Why do holes speed up O₂⁻ ions in a thin oxide, and when does the ambipolar formula hold?

I am modelling the growth of a 50 nm SiO₂ film on silicon in 10 atm O₂ at 900 °C. Part of the oxidant in my model crosses the film as O₂⁻ ions, and holes go with them so that no net current flows. I want to replace the two coupled transport equations by Fick's law for the ions, with

Deff = 2 Di Dh / (Di + Dh).

How does this follow? Why does it tend to 2 Di, and not to Dh, when the holes are fast? And is it enough that the oxide is much thicker than its Debye length?

ANSWER

The formula follows from zero current and local neutrality. The factor 2 arises because fast holes set up a field whose drift flux of ions equals their diffusion flux. A thickness much larger than the Debye length at the gas side is not enough: the ion concentration falls towards the silicon, and neutrality must hold there too. The derivation below gives the condition.

1. Premises and conventions

The x axis points from the gas side (x = 0) to the silicon side (x = L). These two planes bound the neutral part of the oxide, just inside any space-charge layers at the interfaces. The symbols are:

n, p = concentrations of O₂⁻ ions (charge −e) and holes (charge +e)
Ji, Jh = their particle fluxes, positive towards the silicon
Di, Dh = their diffusivities, positive and uniform
φ, E = −dφ/dx = electric potential and field
ε = permittivity of the oxide, uniform
k, T = Boltzmann constant and temperature, uniform

A prime means d/dx. The premises are:

(a) Both species are dilute and obey Boltzmann statistics.
(b) Each flux is proportional to the gradient of that species' electrochemical potential.
(c) Ions and holes are the sole charges in the region, and the net current is zero.
(d) The state is steady at a fixed L, and no reaction creates or removes ions or holes between the two planes.
(e) The region is quasi-neutral: p − n is much smaller in magnitude than n. Section 5 turns this into a condition on L.

Neutral O₂ may cross the film as well. It carries no charge and, by (d), exchanges nothing with the ions inside the region, so it does not enter the equations below.

2. The two flux equations

By (a), the electrochemical potentials are

μi = μi° + kT ln n − eφ
μh = μh° + kT ln p + eφ.

By (b), with the mobility fixed by the Nernst–Einstein relation,

Ji = −(Di n/kT) μi′
Jh = −(Dh p/kT) μh′.

Write u = eE/kT, which has the dimension of an inverse length. Since φ′ = −E, the gradients are μi′ = kT (n′/n + u) and μh′ = kT (p′/p − u). Hence

Ji = −Di (n′ + n u)   (1)
Jh = −Dh (p′ − p u)   (2)

The signs agree with the forces: a field along +x drives holes towards +x and negative ions towards −x.

The current density is e(Jh − Ji). Premise (c) makes it zero, so

Ji = Jh = J.   (3)

Equal fluxes in the same direction carry opposite charges, so the ions and the holes both move towards the silicon.

3. Eliminating the field

Divide (1) by Di and (2) by Dh, and use (3):

J/Di = −n′ − n u   (4)
J/Dh = −p′ + p u   (5)

Now apply neutrality, p = n and p′ = n′. Adding (4) and (5) cancels the field terms:

J (1/Di + 1/Dh) = −2 n′.

The bracket equals (Di + Dh)/(Di Dh), so

J = −Deff n′,  Deff = 2 Di Dh/(Di + Dh).   (6)

This is Fick's law for the ions. The 2 on the right-hand side comes from two concentration gradients, one for each species. The sum on the left comes from two transport resistances in series, because each ion that crosses the film is matched by a hole.

To find the field, equate (1) and (2) with p = n:

Di n′ + Di n u = Dh n′ − Dh n u.

Collecting the terms in u gives

u = β n′/n,  β = (Dh − Di)/(Dh + Di).   (7)

Because both diffusivities are positive, β lies between −1 and 1. Putting (7) into (1) gives

J = −Di n′ (1 + β),   (8)

and 1 + β = 2 Dh/(Di + Dh), which reproduces (6). In (8) the term 1 is diffusion and the term β is drift.

4. What the result says about fast holes

Dividing Deff by Di gives

Deff/Di = 2/(1 + Di/Dh).   (9)

Three consequences follow.

• If Dh > Di, the ratio exceeds 1 and the ions are enhanced. If Dh < Di, the ratio is below 1 and the holes hold the ions back.

• If Dh/Di → ∞, then Deff → 2 Di. In this limit β → 1, so the drift flux of the ions equals their diffusion flux. The holes cannot raise the ion flux further: with J finite, the left side of (5) tends to zero, so the holes approach the balance u = p′/p, and this fixes the field.

• If Dh/Di → 0, then Deff/Dh → 2. The holes now limit the transport.

The direction of the field confirms the first point. With n falling towards the silicon, n′ < 0. For Dh > Di, equation (7) then gives E < 0, a field pointing towards the gas. It pushes negative ions towards the silicon and holds back the holes.

By (d), J does not depend on x. Equation (6) then makes n′ constant. With n(0) = n₀ and n(L) = r n₀, where 0 < r < 1,

n(x) = n₀ [1 − (1 − r) x/L]   (10)
J = Deff n₀ (1 − r)/L.   (11)

The potential difference follows from E = (kT/e) β n′/n:

φ(L) − φ(0) = −∫₀ᴸ E dx = −(kT/e) β ln r.   (12)

For Dh > Di it is positive, so the silicon side attracts the ions.

5. When is neutrality justified?

Poisson's equation for the two charges is

ε E′ = e (p − n).   (13)

The field (7) is not uniform, so it requires some space charge. Neutrality is consistent if this charge is small compared with n. Since n″ = 0 for the profile (10), differentiating (7) gives

E′ = −(kT/e) β (n′/n)².

Define the local Debye length λ and the local gradient length ℓ by

λ² = ε kT/(2 e² n),  ℓ = n/|n′|.

The factor 2 in λ² counts both mobile species. Equation (13) becomes

(p − n)/n = −2 β λ²/ℓ².   (14)

Here λ² varies as 1/n and ℓ² as n², so the magnitude of (14) varies as 1/n³. It is largest at the silicon side, where n = r n₀. With λ₀ for the Debye length at x = 0, we have λ² = λ₀²/r and ℓ = rL/(1 − r) at x = L. The largest relative space charge is therefore

s = 2 |β| (λ₀/L)² (1 − r)²/r³.   (15)

The condition s ≪ 1 can be written as

L ≫ λ₀ √(2|β|) (1 − r)/r^(3/2).   (16)

For fixed β ≠ 0, the right-hand side grows without bound as r → 0. This is why L ≫ λ₀ alone is not sufficient: an interface that consumes ions fast enough to make r small can destroy neutrality near the silicon.

A second condition comes from charged interfaces. Consider a layer at zero flux next to a region of concentration N, with ψ = eφ/kT measured from that region. There n = N exp(ψ) and p = N exp(−ψ), so Poisson's equation gives

ψ″ = (sinh ψ)/λ².

For |ψ| ≪ 1 the decaying solution is proportional to exp(−d/λ), where d is the distance from the interface. The neutral region fills most of the oxide if its thickness is much larger than λ at both ends. The larger of the two values is λ₀/√r, at the silicon side.

6. The flux without assuming neutrality

The effect of the space charge on the flux can be found from (4) and (5) directly. Add them while keeping n and p distinct:

J (1/Di + 1/Dh) = −(n + p)′ + (p − n) u.

From (13) and E = kT u/e,

p − n = a u′,  a = ε kT/e².

Hence (p − n) u = a u u′ = (a/2)(u²)′, and every term on the right is a derivative. Integrate from 0 to L, write M = (n + p)/2 for the mean concentration, and use 1/Di + 1/Dh = 2/Deff:

J = (Deff/L) { M(0) − M(L) + (a/4)[u(L)² − u(0)²] }.   (17)

No neutrality was used in (17). The same Deff appears, and the space charge enters through the squares of the two end fields.

Now hold the mean end concentrations at n₀ and r n₀, and estimate the field term with the neutral field (7). From (10), u(0) = −β(1 − r)/L and u(L) = −β(1 − r)/(rL). Also a = 2 n₀ λ₀². The flux (11) is then multiplied by 1 + η, where

η = β² (λ₀/L)² (1 − r)² (1 + r)/(2r²).   (18)

Comparison with (15) gives η = |β| s r(1 + r)/4. Since |β| < 1 and r < 1, η is less than s/2. The condition s ≪ 1 therefore also makes this estimated flux correction small.

7. How the gas pressure enters

Let the gas side be in local equilibrium for the reaction

O₂(gas) ⇌ O₂⁻ + h⁺.

The potential cancels in μi + μh. For an ideal gas at pressure P and dilute products, the law of mass action is n p = K P, with K depending on temperature. Neutrality at x = 0 gives

n₀ = √(K P) = n₁ √(P/P₁),   (19)

where n₁ is the value at a reference pressure P₁ and the same temperature. By (11), at fixed r, L and T the ion flux is proportional to √P.

8. Numerical illustration: 50 nm SiO₂, 10 atm O₂, 900 °C

The following values are assumed parameters of a model oxide, so the results belong to the model:

n₁ = 10¹⁷ cm⁻³ at P₁ = 1 atm
r = 0.5
Di = 10⁻⁹ cm²/s
Dh = 2 × 10⁻⁸ cm²/s
ε/ε₀ = 3.9, where ε₀ is the vacuum permittivity

The model's interfaces carry no space-charge layers, so the neutral region has the full thickness L = 50 nm. The temperature is T = 1173.15 K.

Concentrations: equation (19) gives n₀ = 3.16 × 10¹⁷ cm⁻³ at the gas side, and r n₀ = 1.58 × 10¹⁷ cm⁻³ at the silicon side.

Diffusivity: equation (6) gives Deff = 1.90 × 10⁻⁹ cm²/s, which is 1.90 times Di.

Neutrality: the Debye length is 5.87 nm at the gas side and 8.30 nm at the silicon side. Equation (15) gives s = 0.0499, below one tenth, and (18) gives an estimated flux correction η = 0.00846.

The role of r can be seen by changing it to an assumed 0.1 while keeping the other inputs. The ratio L/λ₀ stays at 8.52, but (15) now gives s = 20.2. This exceeds 1, so the neutral solution contradicts its own premise although the oxide is still thicker than λ₀ by the same factor.

Films of 50, 100 and 200 nm are compared by their largest relative space charge s from (15), plotted against r with λ₀ = 5.87 nm and β = 0.905 held fixed. Every curve rises steeply as r falls and crosses s = 1; a thicker film only moves the crossing to smaller r. Even the thickest film, with L/λ₀ = 34.1, lies above this line at r = 0.1.

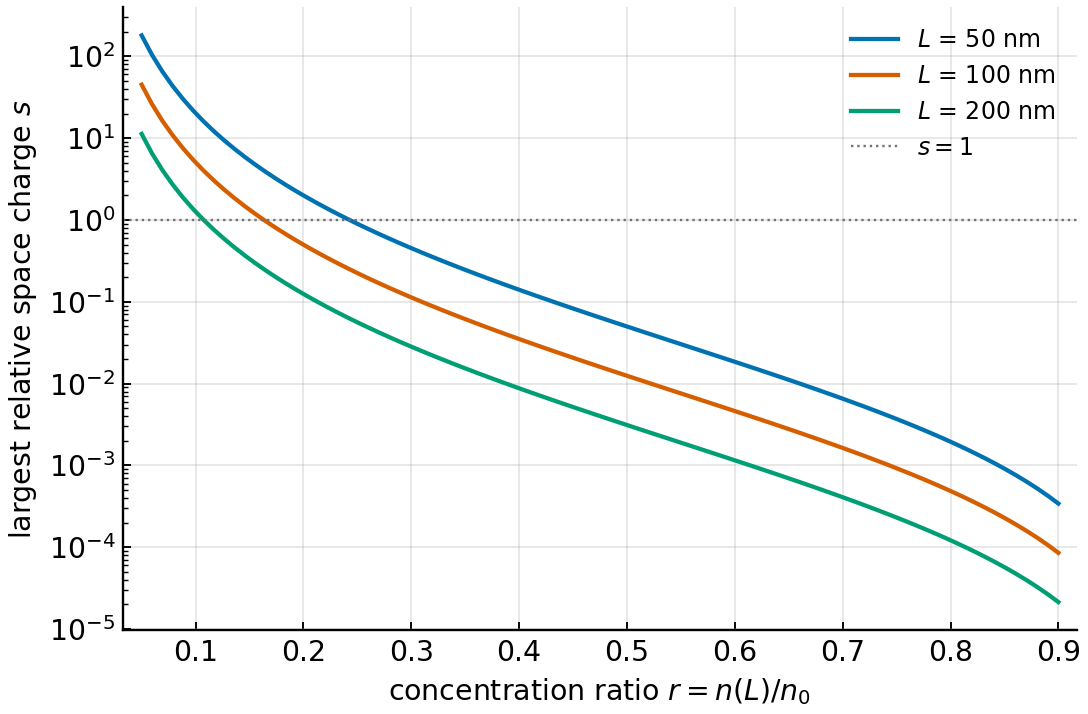

Flux: for the original r = 0.5, equation (12) gives a potential difference of 63.4 mV, with the silicon side positive. Equation (11) gives

J = 6.02 × 10¹³ ions per cm² and second.

Without the field, the same end concentrations would give Di n₀(1 − r)/L = 3.16 × 10¹³ ions per cm² and second. The accompanying holes thus raise the ion flux in this model by a factor of 1.90.